**Where does the Mermin dielectric function come from?**

I am modelling an amorphous-carbon hard mask whose energy-loss function is a sum of two Mermin oscillators. The formula I use for each oscillator is

ε_M(q,ω) = 1 + (1 + iγ/ω)[ε_L(q,ω+iγ) − 1] / {1 + (iγ/ω)[ε_L(q,ω+iγ) − 1]/[ε_L(q,0) − 1]}

Why is it not enough to put ω+iγ into the Lindhard function ε_L? Can the formula be derived in two different ways? And does the loss integral keep its value when q changes?

**Answer**

**Conventions**

Fields vary as exp(iq·r − iωt), with q > 0, γ > 0 and z = ω+iγ. U is the total potential energy of an electron (external plus induced), n the change of electron density, and n = χU. With v = e²/(ε₀q²) in SI units, ε = 1 − vχ. The mean density is n₀ and ωp² = n₀e²/(ε₀m).

For free electrons with E_k = ħ²k²/2m and an equilibrium occupation f that falls with energy, write F = f_k − f_(k+q) and D = E_(k+q) − E_k. Then

χ⁰(z) = (2/V) Σ_k F/(ħz − D), and χs = χ⁰(0) = −(2/V) Σ_k F/D < 0.

This is the Lindhard response: ε_L(q,z) = 1 − vχ⁰(z). Below, χγ means χ⁰(ω+iγ).

**Route 1: density matrix with a collision term**

Let collisions drive the one-electron density matrix ρ towards a local equilibrium ρ_loc:

iħ ∂ρ/∂t = [H₀ + U, ρ] − iħγ(ρ − ρ_loc).

Take ρ_loc to be the equilibrium state of H₀ + W, where W(q,ω) is still unknown. To first order its matrix element between k+q and k is −(F/D)W, so its density is χsW.

The same matrix element of the equation of motion gives

(ħz − D) δρ = F U − iħγ (F/D) W.

Divide by ħz − D and use

1/[D(ħz − D)] = (1/ħz)[1/D + 1/(ħz − D)].

Summing over k and spin gives

n = χγ U + (iγ/z)(χs − χγ) W.

The collision term changes the density at the rate −γ(n − χsW). Collisions conserve particle number locally, so this rate must vanish: W = n/χs. Insert this and use 1 − iγ/z = ω/z:

n (ω + iγχγ/χs)/z = χγ U,

**χ_M = (ω+iγ) χγ / (ω + iγ χγ/χs).**

Multiply by −v, divide numerator and denominator by ω, and use χγ/χs = [ε_L(q,ω+iγ) − 1]/[ε_L(q,0) − 1]. This is the formula in the question.

If ρ relaxed to the uniform equilibrium instead, W would be zero and n = χγU. That is the plain substitution ω → ω+iγ. Its collision term removes density at the rate γn, which violates continuity.

**Route 2: continuity and a current with fading memory**

This route needs no collision term for ρ. A density n is in static equilibrium with the potential n/χs. The current is therefore driven by the mismatch P = U − n/χs. The general linear causal law is

j(t) = −iq ∫₀^∞ S(s) P(t−s) ds, or j = −iq S̃(ω)P with S̃(ω) = ∫₀^∞ S(s) exp(iωs) ds.

Continuity requires ωn = qj. Eliminate j and define K = iq²S̃/χs:

χ = χs K/(K − ω).

Without collisions this must reproduce χ⁰(z), which fixes the collisionless K₀:

K₀(z) = zχ⁰(z)/[χ⁰(z) − χs].

Now let collisions erase the current's memory at the rate γ, so that S(s) = S₀(s) exp(−γs). The extra exponential shifts the argument of the transform: K(ω) = K₀(ω+iγ). The explicit ω in χ = χsK/(K − ω) comes from continuity and is not shifted. Hence

χ_M = χs zχγ/[zχγ − ω(χγ − χs)] = zχγ/(ω + iγχγ/χs),

which is the result of Route 1.

**Limits and sum rule**

*Static limit.* At fixed q, ω → 0 gives χ_M → χs, so ε_M(q,0) = ε_L(q,0).

*Drude limit.* At fixed ω ≠ 0, q → 0 gives χγ → n₀q²/(mz²), while χs tends to a finite negative value. The ratio χγ/χs vanishes and

ε_M → 1 − ωp²/[ω(ω+iγ)].

*Sum rule.* Write εs = ε_L(q,0) > 1. Route 2 gives

1/ε_M = (K − ω)/(εsK − ω).

First, K₀ has a negative imaginary part when Im z > 0. Put x = D/ħ and give each transition the weight p = (F/D)/Σ(F/D), so that p ≥ 0 and Σp = 1. Then χ⁰(z)/χs = 1 + zG with G = Σ p/(x − z), and K₀ = z + 1/G. Here Im G = Im z · Σ p/|x − z|², and the Cauchy–Schwarz inequality gives |G|² < Σ p/|x − z|², because x takes more than one value. So Im(1/G) < −Im z, and Im K₀ < 0.

It follows that εsK − ω cannot vanish for Im ω ≥ 0, so 1/ε_M has no pole there.

At large |ω|, K → ωp²/[(εs − 1)z], hence 1/ε_M − 1 → ωp²/[ω(ω+iγ)]. Integrate ω(1/ε_M − 1) along the real axis and close the path by a large upper semicircle. The semicircle contributes iπωp², so the real axis contributes −iπωp². Since Im(1/ε_M) is odd in ω,

**∫₀^∞ ω Im[−1/ε_M(q,ω)] dω = (π/2) ωp² at every q > 0.**

**Two oscillators for a carbon film**

Define the film's response by

1/ε = 1 − Σ_j A_j (1 − 1/ε_M,j).

The loss function is then Σ_j A_j Im[−1/ε_M,j]. All parameters here are assumed values for a model film:

- Oscillator 1: ħω₁ = 6 eV, ħγ₁ = 3 eV, A₁ = 0.1
- Oscillator 2: ħω₂ = 24 eV, ħγ₂ = 12 eV, A₂ = 0.7

Each oscillator is a zero-temperature electron gas with plasma frequency ω_j. Its density is n_j = ε₀mω_j²/e², with k_F = (3π²n_j)^(1/3) and v_F = ħk_F/m. With Q = q/(2k_F) and u = z/(qv_F), the k-sum becomes

ε_L = 1 + [3ω_j²/(q²v_F²)] {1/2 + [h(u+Q) − h(u−Q)]/(8Q)},

h(a) = (1 − a²) ln[(a+1)/(a−1)],

with the principal logarithm for Im z > 0. For z = 0 the brace is 1/2 + [(1 − Q²)/(4Q)] ln|(1+Q)/(1−Q)|.

Take q = 1 Å⁻¹. For oscillator 2 the static value is ε_L(q,0) = 6.48, which ε_M keeps. The plain substitution gives ε_L(q,iγ₂) = 2.84 at ω = 0, so it weakens the static screening in this model.

Mermin's formula keeps the static Lindhard value, whereas the plain substitution falls below it throughout the plotted range of q. The curves show the dielectric function of oscillator 2 at ω = 0, with ħω₂ = 24 eV and ħγ₂ = 12 eV held fixed. Towards small q the gap widens, because the Mermin value rises steeply while the substituted one levels off.

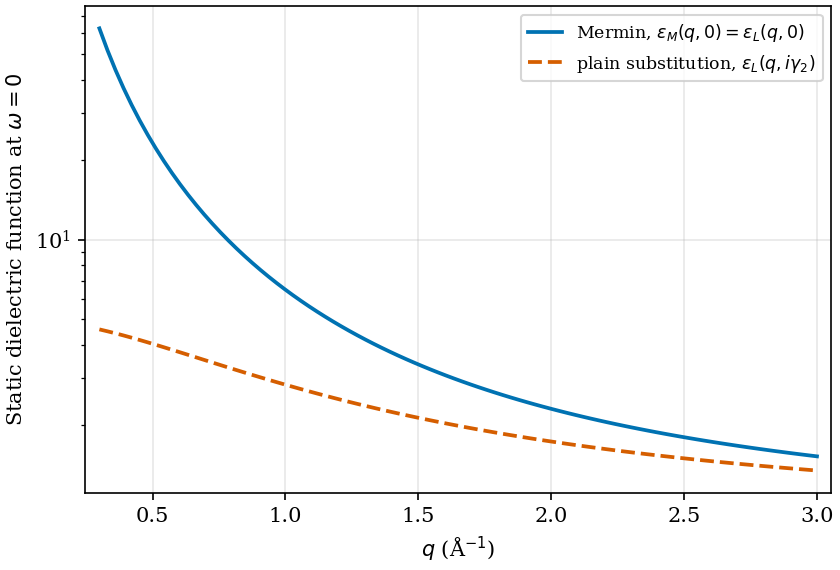

For the sum rule, I integrated ω times each loss function numerically from 0 to Ω_j = 50 ω_j. Above Ω_j I used the large-ω form derived above, Im[−1/ε_M,j] → ω_j²γ_j/[ω(ω² + γ_j²)], which contributes ω_j² arctan(γ_j/Ω_j). In energy units:

- Numerical integral at this q: 639.0 eV²
- (π/2) Σ_j A_j(ħω_j)²: 639.0 eV²

The two-oscillator loss integral therefore has the same value at every q > 0. It corresponds to an effective plasma energy [Σ_j A_j(ħω_j)²]^(1/2) = 20.2 eV.

**What each route assumes**

Both routes assume linear response, free-electron states, a mean-field potential U, and one rate γ independent of q, ω and k.

*Route 1* assumes that collisions act on the density matrix through a single relaxation term. Its target is an equilibrium state in a potential W, and local number conservation fixes W.

*Route 2* assumes continuity, a current that vanishes when the density matches its static equilibrium, and a collisionless memory kernel multiplied by exp(−γs). It says nothing about how individual matrix elements relax.

The sum rule adds the premise that f falls with energy, which makes the weights p non-negative. The carbon model further assumes the weighted sum of two electron gases and the parameters listed above.